## Appendix: The quadratic exponent in the Debye expansions

### Premises and result

Pure sinusoidal phase modulation turns an optical carrier into the field

$$
E(t)=E_0\,e^{i(\omega_0t+\beta\sin\Omega t)}=E_0\sum_{n=-\infty}^{\infty}J_n(\beta)\,e^{i(\omega_0+n\Omega)t},
$$

where $\beta>0$ is the peak phase in radians. The instantaneous frequency $\omega_0+\beta\Omega\cos\Omega t$ stays within $\omega_0\pm\beta\Omega$, so the band edge lies at $|n|=\beta$. Since $J_{-n}=(-1)^nJ_n$, positive integer orders suffice. Beyond the edge, set $\beta=n\,\mathrm{sech}\,a$ with $a>0$. The leading Debye form is

$$
J_n(n\,\mathrm{sech}\,a)\sim A_n=\frac{e^{n(\tanh a-a)}}{\sqrt{2\pi n\tanh a}},\qquad n\to\infty,\ a\ \text{fixed}.
$$

The assumption examined here is that the exponent of the integral for $J_n$ may be replaced by its quadratic Taylor polynomial at the saddle point.

### Where the assumption enters

Bessel's integral for integer order is

$$
J_n(\beta)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(\beta\sin\varphi-n\varphi)}\,d\varphi .
$$

The integrand is entire and has period $2\pi$ in $\varphi$. The path can therefore be shifted to $\varphi=\theta-ia$, because the contributions of the two vertical sides cancel. With $\beta=n\,\mathrm{sech}\,a$ the exponent becomes

$$
n(\tanh a-a)-q(1-\cos\theta)-in(\theta-\sin\theta),\qquad q=n\tanh a=\sqrt{n^2-\beta^2}.
$$

The part of the integrand that is odd in $\theta$ integrates to zero, which leaves

$$
J_n(\beta)=\frac{e^{n(\tanh a-a)}}{2\pi}\int_{-\pi}^{\pi}e^{-q(1-\cos\theta)}\cos[n(\theta-\sin\theta)]\,d\theta .
$$

No approximation has been made so far. On the path, $1-\cos\theta\ge 2\theta^2/\pi^2$, so for large $q$ the integral is concentrated near $\theta=0$. Parts of the path at a fixed distance from this point contribute exponentially small amounts.

The assumption enters now: $1-\cos\theta$ is replaced by $\theta^2/2$, and $\theta-\sin\theta$ by zero. Extending the limits to infinity adds another exponentially small error. The Gaussian integral $\sqrt{2\pi/q}$ then gives $A_n$.

### The first correction

To drop the assumption, keep the next term of each function:

$$
1-\cos\theta=\frac{\theta^2}{2}-\frac{\theta^4}{24}+\dots,\qquad
\theta-\sin\theta=\frac{\theta^3}{6}-\dots
$$

At fixed $a$ the Gaussian has a width of order $n^{-1/2}$. Hence $q\theta^4$ and $n^2\theta^6$ are both of order $1/n$, and they must be kept together. The integrand becomes

$$
e^{-q\theta^2/2}\left[1+\frac{q\theta^4}{24}-\frac{n^2\theta^6}{72}+O(n^{-2})\right].
$$

The cubic term of the exponent contributes through its square, which explains the negative sign. The Gaussian averages are $\langle\theta^4\rangle=3/q^2$ and $\langle\theta^6\rangle=15/q^3$. Therefore $J_n(\beta)=A_n[1+C_n+O(n^{-2})]$, with

$$
C_n=\frac1{8q}-\frac{5n^2}{24q^3}=\frac{u_1(\coth a)}{n},\qquad u_1(t)=\frac{3t-5t^3}{24}.
$$

In terms of the order and the peak phase,

$$
C_n=-\frac{2n^2+3\beta^2}{24\,(n^2-\beta^2)^{3/2}} .
$$

This is negative for every $n>\beta$: the first correction lowers the sideband amplitude.

Two limits of $C_n$ show what controls its size. Far beyond the edge, $n\gg\beta$, it tends to $-1/(12n)$. This is the first Stirling correction to $1/n!$ in the small-argument form $(\beta/2)^n/n!$. Close to the edge, with $\delta=n-\beta\ll\beta$,

$$
C_n\simeq-\frac{5}{48\sqrt2}\left(\frac{\beta^{1/3}}{\delta}\right)^{3/2}.
$$

A large order alone therefore does not make the correction small. Near the edge, the distance $\delta$ must also be large compared with $\beta^{1/3}$.

The passage between these two limits is plotted at fixed order $n=$ 24, with $|C_n|$ and the magnitude of the full relative deviation $J_n(\beta)/A_n-1$ against the peak phase $\beta$. Both curves start near the level $1/(12n)$ at small $\beta$ and rise towards the band edge. They separate as the distance to the edge shrinks to $\beta^{1/3}$, where the first correction overstates the deviation.

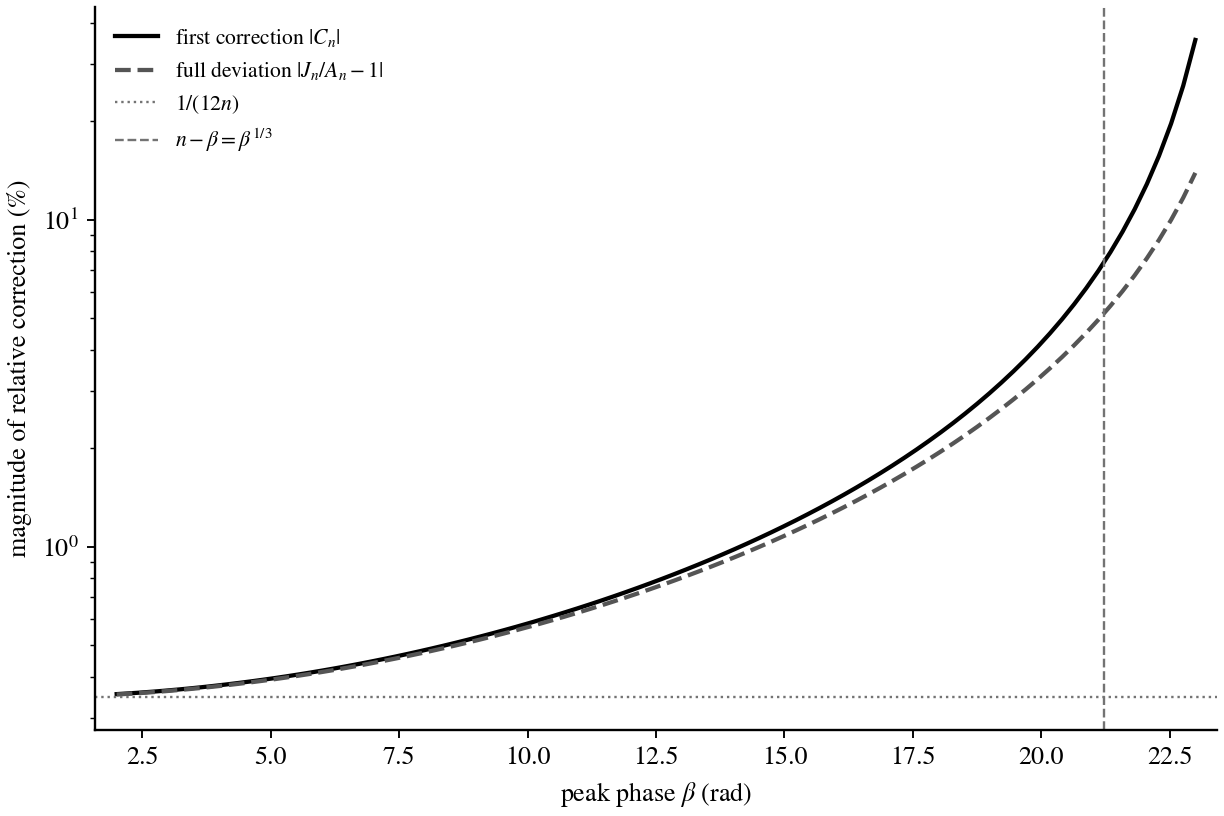

### The same correction inside the band

For $n<\beta$, set $\beta=n\sec b$ with $0<b<\pi/2$. Bessel's integral now has two stationary points, $\varphi=\pm b$, on the real axis. At $\varphi=b+s$ the exponent is

$$
in(\tan b-b)-ip(1-\cos s)-in(s-\sin s),\qquad p=n\tan b=\sqrt{\beta^2-n^2}.
$$

This has the previous form with $q$ replaced by $ip$. The replacement turns $C_n$ into $-i\eta_n$, where

$$
\eta_n=\frac{2n^2+3\beta^2}{24(\beta^2-n^2)^{3/2}} .
$$

The other stationary point supplies the complex conjugate. With $\xi=n(\tan b-b)-\pi/4$, the sum is, through the first correction at fixed $b$,

$$
J_n(n\sec b)\sim\sqrt{\frac{2}{\pi n\tan b}}\,\left[\cos\xi+\eta_n\sin\xi\right].
$$

To first order the bracket equals $\cos(\xi-\eta_n)$. The correction thus shifts the phase of the oscillation inside the band, whereas it rescales the amplitude outside.

### Size for a comb modulator

Consider a model of a single-pass LiNbO$_3$ comb modulator that produces pure sinusoidal phase modulation, with an assumed peak phase $\beta$ of 20 rad. The table compares $C_n$ with the full relative deviation $D_n=J_n(\beta)/A_n-1$, obtained by evaluating the Bessel function numerically. The level is $20\log_{10}|J_n(\beta)|$, referred to the unmodulated carrier.

| Order $n$ | Level (dB) | $C_n$ (%) | $D_n$ (%) | $D_n-C_n$ (%) |
|---:|---:|---:|---:|---:|
| 22 | −23.4 | −11.7 | −7.17 | 4.56 |
| 24 | −34.0 | −4.20 | −3.32 | 0.872 |
| 27 | −54.1 | −1.86 | −1.65 | 0.201 |
| 30 | −78.1 | −1.12 | −1.04 | 0.0750 |

For this peak phase, $\beta^{1/3}$ is 2.71. Order 22 lies closer to the edge than that, and there the first correction removes less than half of the deviation. At the other three orders it removes more than half.

The correction can also be expressed as a displacement of the decay curve. At fixed $\beta$,

$$
\frac{\partial}{\partial n}\,[n(\tanh a-a)]=-a,
$$

so the exponential factor alone lowers the level by $20a/\ln 10$ dB per order. At order 24 this slope is 5.41 dB per order, while the correction changes the level by $20\log_{10}(1+C_n)$, or −0.372 dB. To first order, the correction is equivalent to moving the exponential decay inward by $|C_n|/a$, which is 0.0674 of one sideband spacing. At order 30 the displacement is 0.0116 of a spacing.

In this model, then, the quadratic exponent sets the steep decay of the sidebands, and its first correction displaces that decay by less than one tenth of a sideband spacing at orders 24 to 30 in the table.